# Where the exchange hole sits, and what it decides

The Tran–Blaha exchange potential contains a parameter $c$. At fixed density, $W$ is the change of the potential per unit $c$. It adds the attraction of a model exchange hole (negative) to a positive term that grows with the kinetic-energy density $t$. The value of $t$ in a uniform gas of equal density is $t_{unif}$.

**1. In panel (a), how dilute is the hole at the reference point, compared with its centre?**

Count halvings outward from the centre. The green point lies between the fourth and fifth rings, so the density has fallen by a factor between 16 and 32. The scale bar fits three times into $b$, and $e^{3}\approx 20$ agrees.

**2. Which marked hydrogen point has this geometry, and what is the sign of $W$ there?**

Hydrogen's hole is its own electron cloud, centred on the nucleus, with $\alpha=2$ bohr⁻¹. Hence $x=2r$, and $x=3$ is the marker at 1.5 bohr. In panel (b) it lies just above the black curve, so $W>0$.

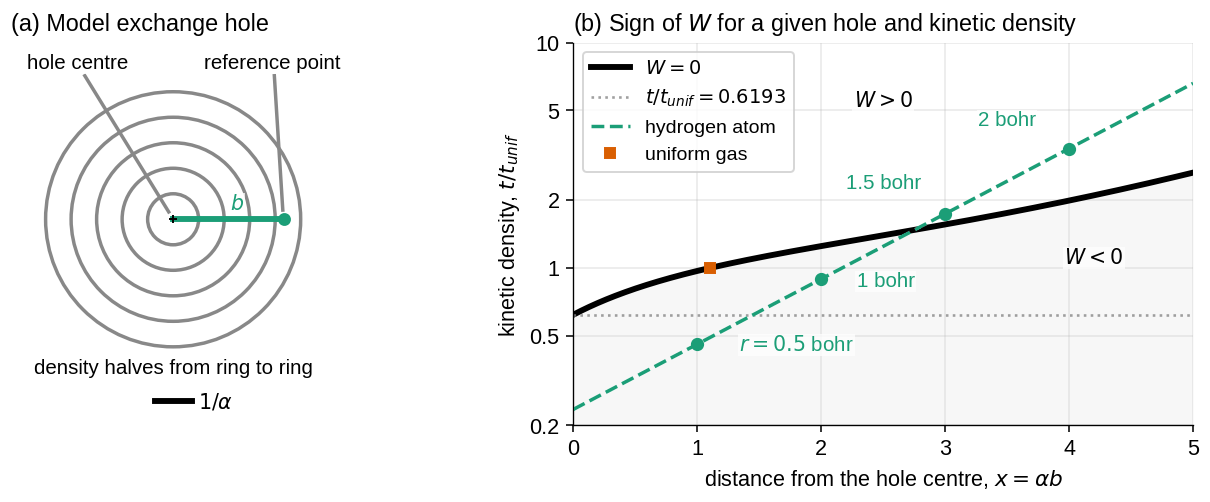

**3. Why does the black curve rise from the dotted line?**

Hold the density at the reference point fixed. A larger $x$ puts that point more decay lengths $1/\alpha$ out in the hole's tail, so the hole must be more compact to supply the density: $\alpha$ grows as $e^{x/3}$, about 2.7-fold by $x=3$. At given $\alpha$, sitting that far out would weaken the attraction only 1.7-fold. The attraction therefore strengthens, and more $t$ is needed to cancel it. The dotted line is the weakest-attraction case: below it, $W<0$ for any $x$. Hydrogen at 1 bohr shows that $W$ can be negative above it too.

**4. Can two places share both density and $t$, yet differ in $W$?**

Yes. Follow the height of the orange square rightwards to the dashed line. A uniform gas with hydrogen's density at that radius also has the same $t$. Yet the gas sits on the border, while hydrogen lies below it, with $W<0$. The difference is the hole's curvature around the reference point, which fixes $x$: averaged over directions, the hole density initially falls away for $x<2$ and rises for $x>2$. The two cases lie on opposite sides of 2.